# Optimum group size for data-driven clock gating

A flip-flop whose new input equals its stored value needs no clock pulse. Data-driven clock gating uses this fact: a group of $k$ flip-flops shares one gate, which passes the clock pulse if at least one member is about to change and blocks it otherwise. A large group divides the cost of the gate among many members but is seldom entirely idle. A small group is idle more often but pays more per member for its gate. The group size that balances these two effects follows from the premises below.

## Premises and notation

1. **Toggling.** A flip-flop toggles in a given cycle if its data input differs from its stored value at the active clock edge. Each flip-flop toggles with probability $p$, where $0<p<1$, and within one cycle the toggles of different flip-flops are independent.
2. **Gating.** The gate delivers one full clock pulse to all $k$ members if at least one of them toggles. Otherwise their clock node stays low for the whole cycle.
3. **Capacitances.** Each flip-flop presents the clock capacitance $C_{ff}$, including its share of the wire, with or without gating. The gate contains a capacitance $C_g$ that is clocked in every cycle, whatever the data do. Both are independent of $k$.
4. **Energy.** Every clocked node swings between ground and the supply voltage $V$. A rising node of capacitance $C$ draws the charge $CV$ from the supply and hence the energy $CV^2$; the falling node discharges to ground and draws nothing. One pulse therefore costs $CV^2$.
5. **Accounting.** The energy counted is that of the clocked capacitances $C_{ff}$ and $C_g$. The logic that compares inputs with stored values is left out at first and is added below as a constant cost per flip-flop.

Blocking the pulse preserves the function of the register. By premise 2 it is blocked when no member toggles, and by premise 1 every stored value then already equals its input.

The abbreviations are
$$
q=1-p,\qquad \lambda=\ln\frac{1}{1-p}>0,\qquad r=\frac{C_g}{C_{ff}},
$$
so that $q^k=e^{-\lambda k}$.

## The saving per flip-flop

One flip-flop stays unchanged with probability $q$. By independence, all $k$ stay unchanged with probability $q^k$, so the group receives a pulse with probability $1-q^k$. The mean energy per cycle of a gated group is
$$
E_{\text{gated}}=V^2\left[C_g+kC_{ff}\left(1-q^k\right)\right].
$$
Without gating, the same flip-flops receive a pulse in every cycle and cost $E_0=kC_{ff}V^2$. The difference is
$$
E_0-E_{\text{gated}}=V^2\left[kC_{ff}\,q^k-C_g\right].
$$
Division by $kV^2$ gives the saving per flip-flop, expressed as a capacitance:
$$
C_{ff}(1-p)^k-\frac{C_g}{k}. \tag{1}
$$
Division by $C_{ff}$ gives the saved fraction of the ungated clock energy,
$$
s(k)=e^{-\lambda k}-\frac{r}{k}. \tag{2}
$$
The total number of flip-flops in a register is fixed, so the total saving is largest where the saving *per flip-flop* is largest. The function to maximise is therefore $s(k)$.

## The stationary points

Treat $k$ as a positive real variable for the moment. Differentiating (2) gives
$$
\frac{ds}{dk}=\frac{r}{k^2}-\lambda e^{-\lambda k}. \tag{3}
$$
Setting this to zero and multiplying by $k^2$ yields the condition
$$
k^2(1-p)^k\ln\frac{1}{1-p}=\frac{C_g}{C_{ff}}. \tag{4}
$$

To count its roots, introduce the scaled group size $x$ and the parameter $a$,
$$
x=\lambda k,\qquad a=\lambda r,\qquad h(x)=x^2e^{-x}.
$$
Multiplying (4) by $\lambda$ turns it into $h(x)=a$, and (3) becomes
$$
\frac{ds}{dk}=\frac{a-h(x)}{\lambda k^2}. \tag{5}
$$
The derivative $h'(x)=x(2-x)e^{-x}$ is positive for $0<x<2$ and negative for $x>2$. Thus $h$ rises from 0 to its maximum $h(2)=4/e^2$ and then falls towards 0. Two cases follow.

- **If $a<4/e^2$**, there are two roots, $x_1<2$ and $x_2>2$. By (5), $s$ rises up to $k_1=x_1/\lambda$, falls between $k_1$ and $k_2=x_2/\lambda$, and rises again beyond $k_2$. The smaller root is a local maximum and the larger root a local minimum.
- **If $a\ge 4/e^2$**, the derivative is nowhere negative, and it vanishes at most at the single point $x=2$. The function $s$ then rises throughout.

In both cases $s(k)\to0$ as $k\to\infty$, since both terms of (2) vanish. A function that rises strictly to the limit 0 is negative before it gets there. Hence $s<0$ for all $k\ge k_2$ in the first case, and $s<0$ for all $k$ in the second.

## When the smaller root is the best choice

At a stationary point, (4) gives $r/k=\lambda k e^{-\lambda k}=xe^{-x}$. Inserting this in (2) yields
$$
s(k_1)=(1-x_1)\,e^{-x_1}. \tag{6}
$$
The saving at the smaller root is positive exactly when $x_1<1$. Since $h$ increases on $(0,2)$ and $h(1)=1/e$, this is equivalent to
$$
\lambda r<\frac1e,\qquad\text{that is,}\qquad p<1-\exp\left(-\frac{C_{ff}}{e\,C_g}\right). \tag{7}
$$
Under condition (7), $s(k_1)$ is positive. It exceeds every other value below $k_2$, because $s$ rises before $k_1$ and falls after it, and it exceeds every value from $k_2$ onwards, because those are negative. The smaller root of (4) is then the global maximum over all real $k>0$.

If $1/e<a<4/e^2$, the smaller root is still a local maximum, but the saving there is negative. If $a=1/e$, it is zero. In neither case does any group size save energy, and the same holds for $a\ge4/e^2$. Condition (7) must therefore be checked before a root of (4) is used.

**Cost of the comparison logic.** Suppose that comparing inputs with stored values costs a mean energy $\eta C_{ff}V^2$ per flip-flop and cycle, with $\eta$ independent of $k$. The saved fraction becomes $s(k)-\eta$. A constant does not alter (3), so $k_1$ is unchanged, but gating at $k_1$ now saves energy if $(1-x_1)e^{-x_1}>\eta$.

## Closed form and small toggle probability

Taking the positive square root of $x^2e^{-x}=a$ gives
$$
x\,e^{-x/2}=\varepsilon,\qquad \varepsilon=\sqrt{a}=\sqrt{\lambda r}. \tag{8}
$$
With $w=-x/2$ this reads $we^w=-\varepsilon/2$, which is the defining equation of the Lambert function. The smaller root has $x_1<2$, hence $w>-1$, which selects the principal branch $W_0$:
$$
k_1=-\frac{2}{\lambda}\,W_0\!\left(-\frac{\sqrt{\lambda r}}{2}\right). \tag{9}
$$

For small $\varepsilon$, write (8) as $x=\varepsilon e^{x/2}$. The left side of (8) has slope 1 at $x=0$, so $x_1$ has a power series in $\varepsilon$ that starts with $\varepsilon$. Expanding the exponential,
$$
x_1=\varepsilon\left(1+\frac{x_1}{2}+\frac{x_1^2}{8}+\dots\right).
$$
Inserting $x_1=\varepsilon+\varepsilon^2/2+\dots$ on the right gives the cubic coefficient $\tfrac14+\tfrac18=\tfrac38$, and so
$$
x_1=\varepsilon+\frac{\varepsilon^2}{2}+\frac{3\varepsilon^3}{8}+O(\varepsilon^4). \tag{10}
$$
Now divide by $\lambda$, using $\varepsilon/\lambda=\sqrt{r/\lambda}$ and $\varepsilon^2/\lambda=r$. For fixed $r$ and $p\to0$, $\lambda=p+O(p^2)$, which changes $\sqrt{r/\lambda}$ from $\sqrt{r/p}$ by a term of order $\sqrt p$. Therefore
$$
k_1=\sqrt{\frac{C_g}{p\,C_{ff}}}+\frac{C_g}{2C_{ff}}+O(\sqrt p). \tag{11}
$$
The first term is the square-root rule. The second does not depend on $p$ and shifts the optimum towards larger groups.

The saving at the optimum follows by expanding (6) as $1-2x_1+\tfrac32x_1^2+\dots$ and inserting (10):
$$
s(k_1)=1-2\varepsilon+\frac{\varepsilon^2}{2}+O(\varepsilon^3). \tag{12}
$$

The term $2\varepsilon$ has two equal parts. To see this, set $k=u\sqrt{r/\lambda}$ with a fixed factor $u>0$. Then $\lambda k=\varepsilon u$ and $r/k=\varepsilon/u$, and (2) becomes
$$
s=1-\varepsilon\left(u+\frac1u\right)+O(\varepsilon^2). \tag{13}
$$
The part $\varepsilon u$ comes from pulses delivered to the group, the part $\varepsilon/u$ from the gate. They are equal at $u=1$, where their sum is smallest. A group too large or too small by a factor of 2 raises the sum from $2\varepsilon$ to $\tfrac52\varepsilon$, to this order.

## Whole numbers of flip-flops

A real group has an integer size $n\ge1$. Suppose that at least one integer gives a positive saving. All such integers lie below $k_2$, where $s$ rises up to $k_1$ and falls afterwards. The best integer is therefore $k_1$ itself, if that is an integer, or else one of its two integer neighbours.

To choose between neighbours, subtract:
$$
s(n+1)-s(n)=q^n(q-1)+r\left(\frac1n-\frac1{n+1}\right)=\frac{r}{n(n+1)}-p\,q^n.
$$
Adding one more member to a group of $n$ therefore raises the saving per flip-flop if and only if
$$
n(n+1)\,p\,(1-p)^n<\frac{C_g}{C_{ff}}. \tag{14}
$$

## Illustration: pipeline registers of a signal processor

Consider a model signal processor with 4800 flip-flops in its pipeline registers, a supply of 0.7 V and a clock frequency of 1 GHz. The assumed model parameters are a toggle probability $p=$ 0.03, a clock capacitance $C_{ff}=$ 2 fF per flip-flop and an always-clocked capacitance $C_g=$ 6 fF per gate. The comparison logic is not counted.

**Condition for a saving.** The capacitance ratio is $r=$ 3.0, and $\lambda=$ 0.03046. Their product is $a=$ 0.0914, which is below $1/e=$ 0.368. Condition (7) is met; for this $r$ it allows toggle probabilities up to 0.115.

**Optimum.** Equation (9) gives $x_1=$ 0.362 and
$$
k_1=\frac{x_1}{\lambda},
$$
which is 11.90. The square-root rule gives 10.0, and the two terms of (11) together give 11.5. The larger root of (4) lies at $k_2=$ 196, where $s=$ −0.013: gating groups of that size would cost energy.

Group size $k$, treated as continuous, is varied in the plot of the saved fraction $s(k)$ for four toggle probabilities, with $r=$ 3.0 held fixed. As $p$ grows, the maximum becomes lower and moves to smaller groups. For the largest $p$ shown, which violates condition (7), the curve stays below zero.

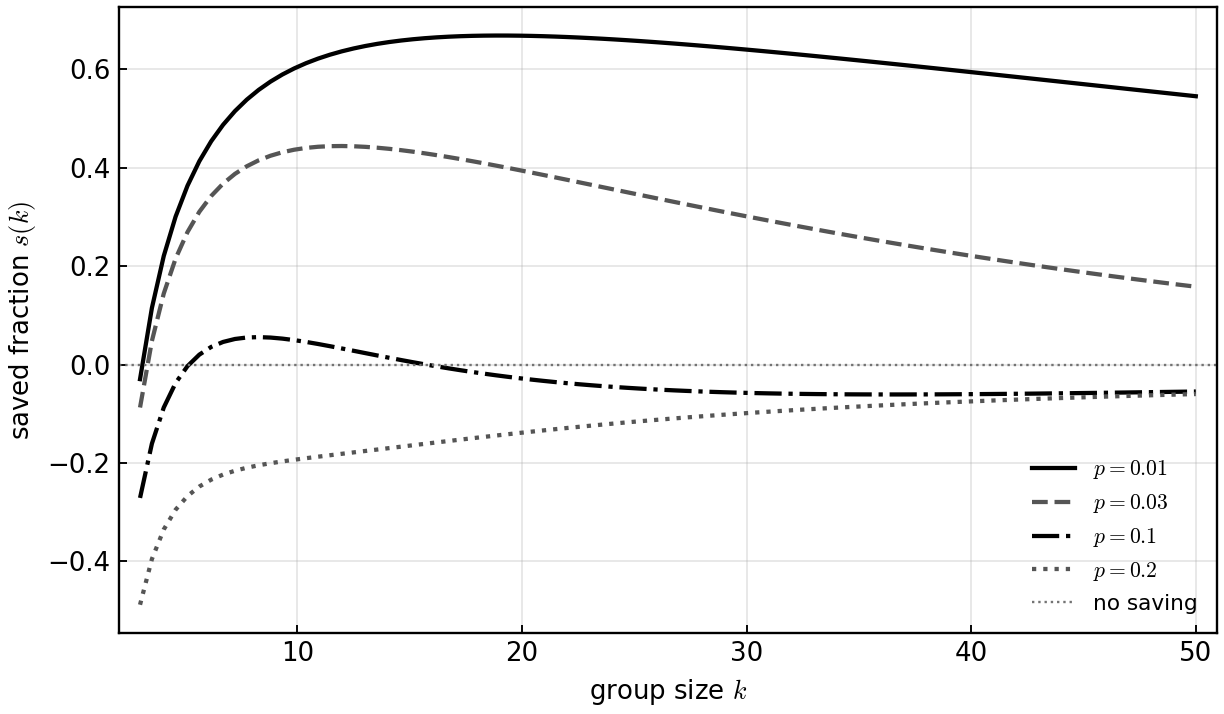

**Integer size.** The neighbours of $k_1$ are 11 and 12. For $n=$ 11 the left side of (14) is 2.83, below $r$, so one more member helps. For $n=$ 12 it is 3.25, above $r$, so a further member does not. The best group has 12 flip-flops. The table lists the two terms of (2) and their difference.

| Group size $k$ | Idle fraction $(1-p)^k$ | Gate cost $r/k$ | Saved fraction $s(k)$ |
|---:|---:|---:|---:|
| 4 | 0.885 | 0.750 | 0.135 |
| 8 | 0.784 | 0.375 | 0.409 |
| 12 | 0.694 | 0.250 | 0.444 |
| 16 | 0.614 | 0.188 | 0.427 |
| 32 | 0.377 | 0.0938 | 0.284 |

**Power.** Ungated, the flip-flops draw the clock power $N C_{ff}V^2f=$ 4.70 mW, where $N$ is their number and $f$ the clock frequency. Dividing them into 400 groups of 12 lowers the mean power, gates included, to 2.62 mW. The model register bank thus saves 2.09 mW, or 44.4 percent of its ungated clock power.